Quarter-power growth of plasma oxide: a miscount of recombining O atoms and its repair

Oxygen atoms from a plasma diffuse through the growing oxide, and those that pair into O₂ on the way are lost to oxidation. The first derivation below is wrong: it removes one atom per recombination event instead of two. In the limit of strong supply it finds the right power of time but twice the right growth rate at a given thickness.

1. Model and conventions

The oxide is planar, with its surface at x = 0 and the silicon interface at x = X. The concentration of mobile O atoms is C(x), and primes denote derivatives with respect to x. The premises are these.

• The atoms are neutral and diffuse with a constant coefficient D. Their flux toward the silicon is −DC′.
• The reaction O + O → O₂ occurs at kC² events per unit volume and time, with k constant. The O₂ neither dissociates nor oxidizes silicon.
• The plasma holds the surface at C(0) = Cₛ. Strong supply means the limit Cₛ → ∞.
• The interface is a perfect sink, C(X) = 0, and the flux arriving there is J = −DC′(X).
• The profile is quasi-steady: at each thickness it obeys the time-independent diffusion and reaction equation.

With N oxygen atoms per unit volume of oxide, the thickness grows as

N dX/dt = J.   (1)

The setting is a dense microwave O₂ plasma at 400 °C, acting on an oxide that is X₀ = 5 nm thick at t = 0. The temperature enters through D and k, and the plasma through Cₛ. We assume the model values D = 1.0 × 10⁻¹² cm²/s, k = 5.0 × 10⁻¹⁹ cm³/s and N = 4.5 × 10²² cm⁻³. Where a finite supply is needed we assume Cₛ = 1.0 × 10²¹ cm⁻³. All fluxes, times and thicknesses below belong to this model.

2. The wrong attempt

Equations marked W are wrong. The attempt equates the net diffusive gain of atoms to the recombination rate:

DC″ = kC².   (W1)

Multiply by DC′ and integrate, using C = 0 and −DC′ = J at the interface:

(DC′)² = J² + (2/3)kDC³.   (W2)

The concentration falls toward the interface, so dx = −D dC/√(J² + (2/3)kDC³). Put C = Cᵣu with the reference concentration Cᵣ³ = 3J²/(2kD). Integration across the oxide gives X = (DCᵣ/J) I(uₛ), where uₛ = Cₛ/Cᵣ and

I(uₛ) = ∫ du/√(1 + u³), taken from 0 to uₛ.   (2)

The integral converges as uₛ → ∞. The substitution v = u³ turns it into Euler's beta function B:

I∞ = (1/3) B(1/3, 1/6) = 2.804.

Cubing the expression for X and inserting Cᵣ³ gives J = (3/2) I(uₛ)³ D²/(kX³). For strong supply,

J = 33.1 D²/(kX³),   (W3)

and equation (1) integrates to the wrong answer

X⁴ − X₀⁴ = 132 D²t/(kN).   (W4)

It predicts that the oxide reaches a target of X₁ = 10 nm after 159 s.

3. The symptom: more oxygen comes out than goes in

The dimensions of (W4) are right, and a numerical factor on k cannot change its exponent. Neither check exposes the error, but a count of atoms does.

Let Jₛ = −DC′(0) be the flux entering the surface. Let R = ∫ kC² dx, taken across the oxide, be the number of O₂ molecules formed per unit area and time. Every entering atom either reaches the silicon or ends in a molecule, and each molecule holds two atoms. Conservation of oxygen therefore requires

Jₛ = J + 2R.   (3)

Integrating (W1) across the oxide gives Jₛ = J + R instead. The attempt delivers J + 2R = Jₛ + R atoms to the interface and to the molecules, which is R more than it takes in.

To put numbers on this, use the finite Cₛ, since Jₛ diverges in the strong-supply limit. Eliminating J between X = (DCᵣ/J) I(uₛ) and the definition of Cᵣ gives

uₛ I(uₛ)² = 2kCₛX²/(3D).   (W5)

The left side rises steadily from zero, so there is one root. At X = 5 nm it is uₛ = 15.7, and the wrong profile has

Jₛ = 1.83 × 10¹⁶ atoms/(cm² s),
J = 2.92 × 10¹⁴ atoms/(cm² s),
R = 1.80 × 10¹⁶ molecules/(cm² s).

The ratio (J + 2R)/Jₛ is 1.98, where conservation demands 1. This solution creates oxygen.

4. The faulty line

The fault is in (W1). Its left side counts atoms, while its right side counts events. One event removes two atoms, so the atom loss per unit volume and time is 2kC². The later steps follow correctly from (W1), and so they solve the problem for an event coefficient of k/2.

The same reasoning shows why fitting a growth curve does not reveal the slip. With D and N known, (W4) fits a strong-supply curve of the correct model perfectly and returns twice the true k. If a coefficient is instead defined through the atom loss, as κC² with κ = 2k, the prefactor in (W3) is right when κ stands in the denominator. The definition of the coefficient must accompany its value.

5. The mended derivation

The atom balance is

DC″ = 2kC².   (4)

Its integral across the oxide is Jₛ − J = 2R, which is equation (3). Multiplying (4) by DC′ and integrating from the interface gives

(DC′)² = J² + (4/3)kDC³.   (5)

The reference concentration is now defined by Cᵣ³ = 3J²/(4kD). With the length ℓ = DCᵣ/J, separation of variables gives X = ℓ I(uₛ), with the same integral (2). The definitions of Cᵣ and ℓ combine to

Cᵣ = 3D/(4kℓ²) and J = 3D²/(4kℓ³).

Substituting ℓ = X/I(uₛ) gives the solution for any supply:

uₛ I(uₛ)² = 4kCₛX²/(3D),   J = (3/4) I(uₛ)³ D²/(kX³).   (6)

At X = 5 nm and the assumed Cₛ, the root is uₛ = 28.3, and

Jₛ = 2.58 × 10¹⁶ atoms/(cm² s),
J = 1.72 × 10¹⁴ atoms/(cm² s),
R = 1.28 × 10¹⁶ molecules/(cm² s).

Now (J + 2R)/Jₛ = 1, and the count closes.

For strong supply, uₛ → ∞ and the surface concentration drops out:

J = A D²/(kX³), with A = (3/4) I∞³ = 16.5.   (7)

Equation (1) becomes X³ dX/dt = AD²/(kN), so

X⁴ − X₀⁴ = Gt, with G = 4AD²/(kN).   (8)

For X₀⁴ ≪ X⁴ this is the quarter-power law

X⁴ = 66.2 D²t/(kN).   (9)

A bound shows how strong the supply must be. Since 1/√(1 + u³) is less than 1/√(u³), the remainder I∞ − I(uₛ) is less than 2/√uₛ. Hence ℓI∞ lies between X and X + δ, where

δ = 2ℓ/√uₛ = √(3D/(kCₛ)).

Because J = AD²/(k(ℓI∞)³), it follows that

AD²/(k(X + δ)³) < J < AD²/(kX³).   (10)

The flux is therefore independent of the surface supply, to within a fraction 3δ/X, when δ ≪ X.

6. Size of the error

In the strong-supply limit the slip doubles the flux at every thickness and replaces G by 2G. The model has G = 29.4 nm⁴/s. Starting from 5 nm, the two laws give:

Time (s) | Correct X (nm) | Wrong X (nm) | Excess (%)
30 | 6.23 | 6.99 | 12.2
300 | 9.86 | 11.63 | 17.9
1000 | 13.16 | 15.61 | 18.6

As the initial thickness loses its weight, the thickness ratio rises toward the fourth root of 2, an excess of 18.9%.

The process time carries the full factor of two. Growth from 5 nm to 10 nm takes 319 s, against the wrong prediction of 159 s. A recipe stopped at the predicted time leaves 8.54 nm of oxide, which is 1.46 nm short of the target.

For the assumed finite supply, δ = 0.77 nm. Equation (6) then gives 65% of the limiting flux (7) at 5 nm and 80% at 10 nm. Integrating (1) with the bounds (10) places the correct growth time between 319 s and 420 s. At this same Cₛ, the wrong attempt overstates the flux, and with it the growth rate, by a factor of 1.70 at 5 nm and 1.83 at 10 nm. The factor tends to 2 as δ/X tends to zero.

The gap between the wrong and the correct finite-supply curves widens toward this factor as the oxide thickens, in the logarithmic plot of J against X at Cₛ = 1.0 × 10²¹ cm⁻³ and the assumed D and k. Each curve approaches its own strong-supply line, (W3) or (7), from below and lies furthest from it in thin oxide, where δ is no longer small compared with X. The two lines are a factor of 2 apart but share the slope −3, which is why both derivations give the quarter-power law.

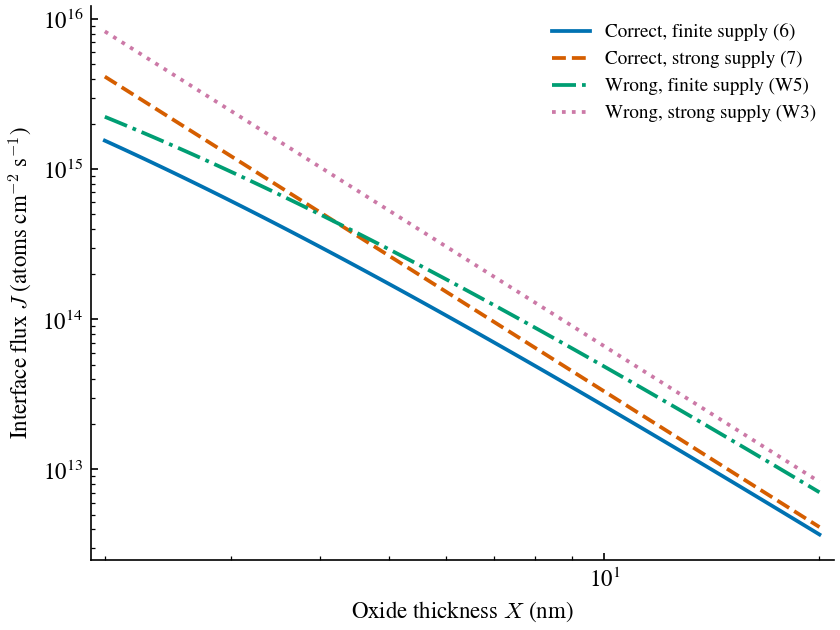

